# Inverse-time outgassing of ammonia from a gas line

## Problem

A straight metal gas line with an oxidized inner wall has carried ammonia. At $t=0$ the gas is removed. From then on one end is closed and the other is pumped, while the adsorbed ammonia leaves the wall. The wall is a model surface: entries marked "assumed" are round model parameters, and results that rest on them belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Length of the line | $L$ | 1 m | given |
| Inner diameter | $d$ | 0.01 m | given |
| Pumping speed at the open end | $S$ | 0.001 m³/s | given |
| Temperature | $T$ | 300 K | given |
| Mass of NH₃ | $m$ | 17.03 amu | given |
| Initial coverage | $N_0$ | 2 × 10¹⁴ cm⁻² | assumed |
| Lowest desorption energy | $\varepsilon_1$ | 0.75 eV | assumed |
| Highest desorption energy | $\varepsilon_2$ | 1.25 eV | assumed |
| Prefactor of the residence time | $\tau_0$ | 10⁻¹³ s | assumed |
| Collision cross-section in the gas | $\sigma$ | 0.5 nm² | assumed |

**Premises**

1. Each adsorbed molecule occupies a site with a desorption energy $\varepsilon>0$. It does not move to other sites, does not interact with its neighbours, and leaves intact.
2. Desorption is of first order. With $k$ the Boltzmann constant and $\tau_0$ the same for all sites and temperatures, the mean residence time is
$$\tau(\varepsilon)=\tau_0\,e^{\varepsilon/kT}. \tag{1}$$
3. At $t=0$ the number of adsorbed molecules per area and unit energy is a constant $g$ for $\varepsilon_1\le\varepsilon\le\varepsilon_2$ and zero outside this band. It is the same along the whole line.
4. Desorbed molecules are not readsorbed, and none are supplied from the bulk of the wall.
5. The gas is ideal and at the wall temperature. The flow is molecular, with diffuse reflection at the wall and $L\gg d$. The gas density follows the outgassing rate quasi-steadily.

**Questions**

(a) Find $g$ and the residence times $\tau_1$ and $\tau_2$ at the edges of the band.

(b) Derive the outgassing rate $q(t)$. Show that it varies as $1/t$ for $\tau_1\ll t\ll\tau_2$, and find an interval in which the relative shortfall from this law is at most $\delta$ = 0.01.

(c) Find the rate and the remaining coverage at $t_r$ = 1000 s, and the amount released per decade of time.

(d) Find the ammonia pressure at the closed end at $t_r$, and the time at which it reaches $p^*$ = 2 × 10⁻⁷ Pa.

(e) Check the molecular flow and the quasi-steady state at $t_r$. Find the condition that premise 4 places on the sticking probability.

(f) Starting from the same initial state, the line is instead pumped at $T_b$ = 360 K for $t_b$ = 1000 s and then cooled to $T$. Heating and cooling are instantaneous. Find the pressure at the closed end after cooling, and a bake time sufficient to reach $p^*$.

## Solution

Conventions: coverages and rates refer to the geometric wall area. The rate $q$ counts molecules per area and time and is positive for molecules leaving the wall. A wall of area $A$ gives the throughput $Q=kT\,qA$, in Pa m³/s.

### (a) Scales of the model

The thermal energy is $kT$ = 0.02585 eV = 4.142 × 10⁻²¹ J. Equation (1) at the band edges gives

- $\tau_1=\tau(\varepsilon_1)$ = (10⁻¹³ s) × exp(29.01) = 0.398 s,
- $\tau_2=\tau(\varepsilon_2)$ = (10⁻¹³ s) × exp(48.35) = 9.98 × 10⁷ s.

The band holds $N_0=g(\varepsilon_2-\varepsilon_1)$ molecules per area, so

$g$ = (2 × 10¹⁴ cm⁻²)/(0.500 eV) = 4.00 × 10¹⁴ cm⁻² eV⁻¹.

A slice of the band of width $kT$ holds

$gkT$ = (4.00 × 10¹⁴ cm⁻² eV⁻¹)(0.02585 eV) = 1.03 × 10¹³ cm⁻².

### (b) Outgassing rate

**Decay at one energy.** Let $f(\varepsilon,t)\,\mathrm d\varepsilon$ be the coverage at time $t$ in the energy interval $\mathrm d\varepsilon$. By premises 1, 2 and 4 each interval empties independently, and premise 3 fixes the initial value:

$$\frac{\partial f}{\partial t}=-\frac{f}{\tau(\varepsilon)},\qquad f(\varepsilon,t)=g\,e^{-t/\tau(\varepsilon)}. \tag{2}$$

**Sum over the band.** The coverage and the rate $q=-\mathrm dN/\mathrm dt$ are

$$N(t)=g\int_{\varepsilon_1}^{\varepsilon_2}e^{-t/\tau}\,\mathrm d\varepsilon,\qquad q(t)=g\int_{\varepsilon_1}^{\varepsilon_2}\frac{e^{-t/\tau}}{\tau}\,\mathrm d\varepsilon. \tag{3}$$

At fixed $t>0$ substitute $u=t/\tau(\varepsilon)$. By (1),

$$\mathrm d\varepsilon=-kT\,\frac{\mathrm du}{u},\qquad \frac1\tau=\frac ut .$$

The edge $\varepsilon_1$ maps to $u=t/\tau_1$, and the edge $\varepsilon_2$ to the smaller value $u=t/\tau_2$. The minus sign reverses the limits, and the factors $u$ cancel:

$$q(t)=\frac{gkT}{t}\int_{t/\tau_2}^{t/\tau_1}e^{-u}\,\mathrm du .$$

Hence

$$\boxed{q(t)=\frac{gkT}{t}\,B(t),\qquad B(t)=e^{-t/\tau_2}-e^{-t/\tau_1}.} \tag{4}$$

Units: $gkT$ is a number per area and $B$ is a pure number, so $q$ is a number per area and time.

**Inverse-time law.** For $t\gg\tau_1$ the second exponential in $B$ tends to 0. For $t\ll\tau_2$ the first tends to 1. Under premises 1 to 4, at constant temperature,

$$\boxed{q(t)\simeq\frac{gkT}{t}\qquad(\tau_1\ll t\ll\tau_2).} \tag{5}$$

At fixed $g$, the parameters $\tau_0$, $\varepsilon_1$ and $\varepsilon_2$ have dropped out of the rate. They set the ends of the range of validity.

**Interval of validity.** Since $0<B<1$, the law (5) is an upper bound on (4). Its relative shortfall is $1-B$. With $1-e^{-z}\le z$,

$$1-B=\left(1-e^{-t/\tau_2}\right)+e^{-t/\tau_1}\le\frac{t}{\tau_2}+e^{-t/\tau_1}.$$

Requiring each term on the right to be at most $\delta/2$ gives a sufficient condition for $1-B\le\delta$:

$$\tau_1\ln\frac2\delta\;\le\;t\;\le\;\frac{\delta}{2}\,\tau_2 . \tag{6}$$

The interval runs from 2.11 s to 4.99 × 10⁵ s and covers 5.4 decades. By (1), $\tau_2/\tau_1=e^{(\varepsilon_2-\varepsilon_1)/kT}$, so the interval exists if

$$\varepsilon_2-\varepsilon_1\ge kT\,\ln\!\left(\frac2\delta\ln\frac2\delta\right).$$

The right side is 0.180 eV, below the band width of 0.500 eV.

**Origin of the factor $1/t$.** Define the front energy $\varepsilon_f$ by $\tau(\varepsilon_f)=t$:

$$\varepsilon_f(t)=kT\ln\frac{t}{\tau_0},\qquad u=e^{-(\varepsilon-\varepsilon_f)/kT}. \tag{7}$$

The surviving fraction $e^{-u}$ rises from 0 to 1 as $\varepsilon$ passes $\varepsilon_f$. The contribution to $q$ per unit energy is $(g/t)\,u\,e^{-u}$. The function $u\,e^{-u}$ peaks at $\varepsilon=\varepsilon_f$, keeps its shape as the front moves, and has the area $kT$ when integrated over all $\varepsilon$.

The front advances at the speed $\mathrm d\varepsilon_f/\mathrm dt=kT/t$ through a band of constant density $g$. The product of density and speed is the rate (5).

**Limits of (4).**

- Early times, $t\ll\tau_1$. Expanding both exponentials gives the finite rate $q(0)=gkT\,(1/\tau_1-1/\tau_2)$ = 2.60 × 10¹³ cm⁻² s⁻¹.
- Late times, $t\gg\tau_2\gg\tau_1$. The front has left the band, and $q\simeq(gkT/t)\,e^{-t/\tau_2}$.
- Narrow band. Put $w=(\varepsilon_2-\varepsilon_1)/kT$, so that $gkT=N_0/w$ and $\tau_2=\tau_1e^{w}$. For $w\to0$ at fixed $N_0$, equation (4) becomes the single exponential $q=(N_0/\tau_1)\,e^{-t/\tau_1}$.

**Conservation of molecules.** Frullani's integral gives

$$\int_0^\infty q\,\mathrm dt=gkT\int_0^\infty\frac{e^{-t/\tau_2}-e^{-t/\tau_1}}{t}\,\mathrm dt=gkT\ln\frac{\tau_2}{\tau_1}=N_0 .$$

The time integral of $gkT/t$ diverges at both ends. The factor $B$ removes both divergences, and the total released equals the initial coverage.

A long straight stretch of slope $-1$ marks the range $\tau_1\ll t\ll\tau_2$, where the full rate (4) coincides with the inverse-time law (5). Both are plotted on logarithmic axes for $T$ = 300 K, $N_0$ = 2 × 10¹⁴ cm⁻² and the model band from 0.75 eV to 1.25 eV. The full rate falls below the law at both ends: it levels off at $q(0)$ for times shorter than $\tau_1$ = 0.398 s and drops exponentially beyond $\tau_2$ = 9.98 × 10⁷ s.

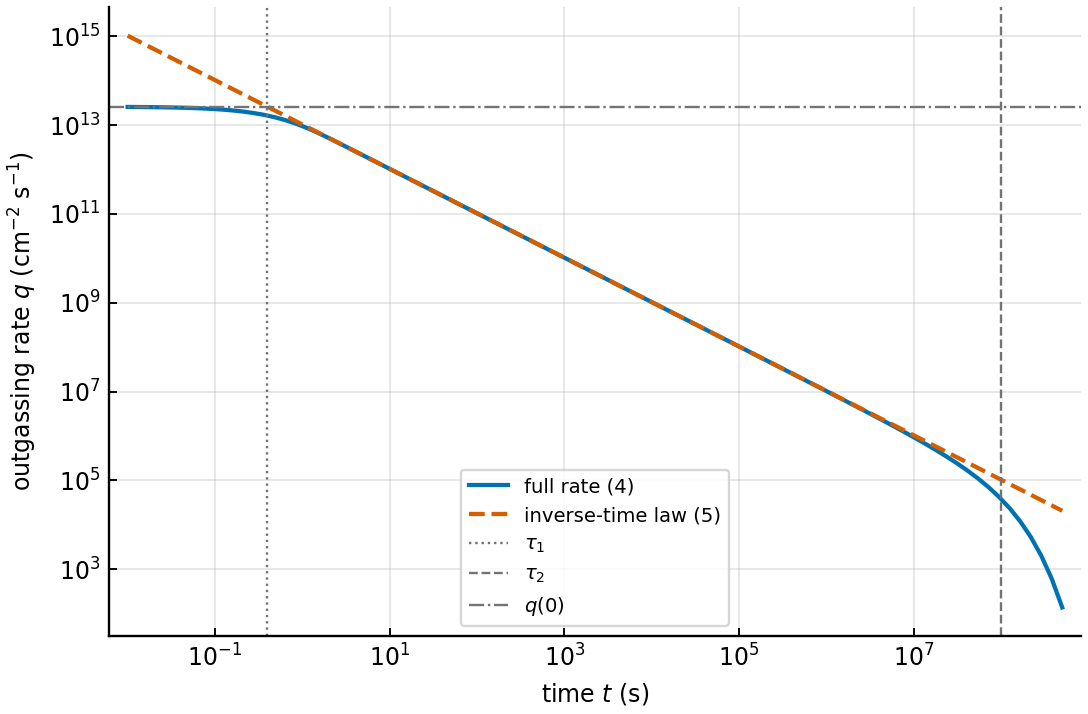

### (c) Rate and remaining coverage

The time $t_r$ lies inside the interval (6), so (5) applies:

$q(t_r)$ = (1.03 × 10¹³ cm⁻²)/(1000 s) = 1.03 × 10¹⁰ cm⁻² s⁻¹ = 1.03 × 10¹⁴ m⁻² s⁻¹.

For the coverage, make the same substitution in the first integral of (3). With the exponential integral $E_1(z)=\int_z^\infty e^{-u}\,\mathrm du/u$,

$$N(t)=gkT\int_{t/\tau_2}^{t/\tau_1}\frac{e^{-u}}{u}\,\mathrm du=gkT\left[E_1\!\left(\frac{t}{\tau_2}\right)-E_1\!\left(\frac{t}{\tau_1}\right)\right]. \tag{8}$$

For small $z$, $E_1(z)=-\ln z-\gamma+O(z)$, where $\gamma$ = 0.5772 is Euler's constant. For large $z$, $E_1(z)<e^{-z}/z$ tends to 0. Thus for $\tau_1\ll t\ll\tau_2$,

$$N(t)\simeq gkT\left(\ln\frac{\tau_2}{t}-\gamma\right)=g\left[\varepsilon_2-\varepsilon_f(t)-\gamma kT\right]. \tag{9}$$

At $t_r$, equation (7) puts the front at $\varepsilon_f$ = (0.02585 eV) × 36.84 = 0.952 eV. Then

$N(t_r)$ = (4.00 × 10¹⁴ cm⁻² eV⁻¹)(0.283 eV) = 1.13 × 10¹⁴ cm⁻².

By (9), each decade of time within the inverse-time range releases the same amount:

$$N(t)-N(10t)=gkT\ln10 .$$

This is 2.38 × 10¹³ cm⁻², or 11.9 % of $N_0$.

The full expressions (4) and (8) give:

| $t$ (s) | $B$ | $q$ (cm⁻² s⁻¹) | $N/N_0$ |
|---|---|---|---|
| 0.1 | 0.222 | 2.30 × 10¹³ | 0.988 |
| 10 | 1.000 | 1.03 × 10¹² | 0.803 |
| 1000 | 1.000 | 1.03 × 10¹⁰ | 0.565 |
| 10⁵ | 0.999 | 1.03 × 10⁸ | 0.327 |
| 10⁸ | 0.367 | 3.80 × 10⁴ | 0.011 |

The three middle rows lie inside the interval (6). Across them the rate falls by a factor of 1.00 × 10⁴, while the coverage falls by a factor of 2.46. The rate is a power of $t$, whereas the coverage is linear in $\ln t$.

### (d) Pressure in the line

**Transport.** Let $x$ run from the pumped end, $x=0$, to the closed end, $x=L$, and let $n(x,t)$ be the number density of the gas. For molecular flow in a long round tube with diffuse reflection, Knudsen's diffusion coefficient is

$$D=\frac{\bar v\,d}{3},\qquad \bar v=\sqrt{\frac{8kT}{\pi m}},$$

with $\bar v$ the mean speed of the Maxwell distribution. The wall area per volume is $4/d$, so the particle balance reads

$$\frac{\partial n}{\partial t}=D\,\frac{\partial^2n}{\partial x^2}+\frac{4q}{d}. \tag{10}$$

In the quasi-steady state the left side is dropped. No gas crosses the closed end, so $\partial n/\partial x=0$ at $x=L$. The pump removes what the wall of area $A=\pi dL$ releases, so $S\,n(0)=qA$. Integrating twice,

$$n(x)=\frac{qA}{S}+\frac{4q}{Dd}\left(Lx-\frac{x^2}{2}\right).$$

The density is highest at the closed end. Introduce the conductance $C$ of the tube and an effective speed $S_L$ for that end:

$$C=\frac{\pi d^2D}{4L}=\frac{\pi\bar v\,d^3}{12L},\qquad \frac1{S_L}=\frac1S+\frac1{2C}.$$

Then $n(L)=qA/S_L$. With $p=nkT$ and (4), the pressure at the closed end is

$$p_L=\frac{kT\,qA}{S_L}=\frac{K}{t}\,B(t),\qquad K=\frac{g(kT)^2A}{S_L}. \tag{11}$$

**Numbers.**

- $A$ = π(0.01 m)(1 m) = 0.0314 m².
- $\bar v$ = 611 m/s, from $m$ = 2.83 × 10⁻²⁶ kg; hence $D$ = 2.04 m²/s.
- $C$ = π(611 m/s)(0.01 m)³/(12 × 1 m) = 1.60 × 10⁻⁴ m³/s.
- $1/S_L$ = 1000 s/m³ + 3130 s/m³, so $S_L$ = 2.42 × 10⁻⁴ m³/s.

At $t_r$ the throughput is

$Q$ = (4.14 × 10⁻²¹ J)(1.03 × 10¹⁴ m⁻² s⁻¹)(0.0314 m²) = 1.35 × 10⁻⁸ Pa m³/s,

where 1 J = 1 Pa m³ was used. The pressure is

$p_L(t_r)=Q/S_L$ = (1.35 × 10⁻⁸ Pa m³/s)/(2.42 × 10⁻⁴ m³/s) = **5.55 × 10⁻⁵ Pa**.

**Time to reach the target.** The constant in (11) is $K$ = 0.0555 Pa s. With $B\simeq1$,

$t^*=K/p^*$ = (0.0555 Pa s)/(2 × 10⁻⁷ Pa) = **2.78 × 10⁵ s**, or 3.21 days.

This time lies inside the interval (6), which justifies $B\simeq1$. Solving (11) with the full factor $B$ gives 2.77 × 10⁵ s.

Within the inverse-time range, a target ten times lower takes ten times longer. A larger pump shortens the time up to a limit set by the tube: for $S\to\infty$, $S_L\to2C$ and $t^*$ falls to 2.10 × 10⁵ s.

### (e) Conditions on the gas

**Molecular flow.** The mean free path is shortest at the closed end. For hard spheres it is $\lambda=kT/(\sqrt2\,\sigma p_L)$. At $t_r$, $\lambda$ = 105 m, so $\lambda/d$ = 1.05 × 10⁴ and $\lambda\gg d$ holds. The ratio grows as the pressure falls.

**Quasi-steady state.** For $n\propto1/t$, the term dropped from (10) has the magnitude $n/t$. Its ratio to the source term is largest at the closed end:

$$\frac{n(L)/t}{4q/d}=\frac{V}{S_L\,t},\qquad V=\frac{Ad}{4}=\frac{\pi d^2L}{4}.$$

Here $V/S_L$ = (7.85 × 10⁻⁵ m³)/(2.42 × 10⁻⁴ m³/s) = 0.324 s. At $t_r$ the ratio is 3.24 × 10⁻⁴, which is small compared with 1.

**Readsorption.** The gas strikes the wall with the flux $n\bar v/4$. Let $s$ be the probability that a striking molecule is bound again; premise 4 sets $s=0$. For $s>0$, evaluate the returning flux with the density found in (d). Its ratio to the desorbing flux is largest at the closed end:

$$\frac{s\,n(L)\,\bar v/4}{q}=sZ,\qquad Z=\frac{\bar vA}{4S_L}=\frac{\bar vA}{4S}+\frac32\left(\frac Ld\right)^2 .$$

The pump contributes 4800 and the tube 15000, so $Z$ = 1.98 × 10⁴. Premise 4 therefore requires, for this line,

$s\ll1/Z$ = 5.05 × 10⁻⁵.

The rates and pressures found here are those of a wall that meets this condition.

### (f) Bake

**During the bake.** Put $r=T_b/T$ = 1.20. The residence times become $\tau_b(\varepsilon)=\tau_0e^{\varepsilon/kT_b}$. At the band edges they are 0.00316 s and 3.16 × 10⁴ s.

Equation (4) holds with $T_b$ in place of $T$. At a time inside both inverse-time ranges, the hot wall outgasses $r$ times as fast as the cool wall. By (7), its front also lies at $r$ times the energy.

**After cooling.** By (2), the bake leaves the distribution $f=g\,e^{-u}$, now with $u=t_b/\tau_b(\varepsilon)$. These molecules desorb with the residence times $\tau(\varepsilon)$ of the temperature $T$. The rate just after cooling is

$$q_b=g\int_{\varepsilon_1}^{\varepsilon_2}\frac{e^{-u}}{\tau(\varepsilon)}\,\mathrm d\varepsilon .$$

From (1), $\tau/\tau_0=(\tau_b/\tau_0)^r$. Inserting $\tau_b=t_b/u$ gives

$$\frac1\tau=\frac{u^r}{t_e},\qquad t_e=\tau_0\left(\frac{t_b}{\tau_0}\right)^{r}. \tag{12}$$

Since $kT\ln(t_e/\tau_0)=kT_b\ln(t_b/\tau_0)$, the time $t_e$ is the pumping time at $T$ that brings the front to the same energy as the bake.

Use $\mathrm d\varepsilon=-kT_b\,\mathrm du/u$ and write $u_i=t_b/\tau_b(\varepsilon_i)$ for $i=1,2$:

$$q_b=\frac{gkT_b}{t_e}\int_{u_2}^{u_1}u^{r-1}e^{-u}\,\mathrm du=\frac{gkT_b}{t_e}\left[\Gamma(r,u_2)-\Gamma(r,u_1)\right]. \tag{13}$$

Here $\Gamma(r,z)=\int_z^\infty u^{r-1}e^{-u}\,\mathrm du$ is the upper incomplete gamma function. For $r=1$, equation (13) reduces to (4) at $t=t_b$. At later times the rate is lower than $q_b$, because each energy interval goes on decaying.

**Numbers.**

- $t_e$ = (10⁻¹³ s) × 1.58 × 10¹⁹ = 1.58 × 10⁶ s, or 18.3 days.
- $u_1$ = 3.17 × 10⁵ and $u_2$ = 0.0317; the bracket in (13) is 0.905.
- $gkT_b$ = 1.24 × 10¹³ cm⁻².

Thus

$q_b$ = (1.24 × 10¹³ cm⁻²) × 0.905/(1.58 × 10⁶ s) = 7.09 × 10⁶ cm⁻² s⁻¹.

The first form of (11) gives the quasi-steady pressure after cooling:

$p_L=kT\,q_bA/S_L$ = **3.81 × 10⁻⁸ Pa**.

This is below $p^*$. It is lower by a factor of 1460 than the pressure after the same time of pumping without a bake.

**Sufficient bake time.** The integrand of (13) is positive, so extending the limits to 0 and $\infty$ gives an upper bound. With $T_b=rT$ and $r\,\Gamma(r)=\Gamma(r+1)$,

$$q_b<\Gamma(r+1)\,\frac{gkT}{t_e},\qquad p_L<\Gamma(r+1)\,\frac{K}{t_e}.$$

The bound is the inverse-time law at the time $t_e$, multiplied by $\Gamma(r+1)$ = 1.10. The target is met if $t_e\ge\Gamma(r+1)\,t^*$. By (12), this condition is

$$t_b\ge\tau_0\left[\frac{\Gamma(r+1)\,t^*}{\tau_0}\right]^{1/r}.$$

The right side is (10⁻¹³ s) × 2.54 × 10¹⁵ = **254 s**. For the model wall, a bake of this length at 360 K reaches the target that takes 3.21 days of pumping at 300 K.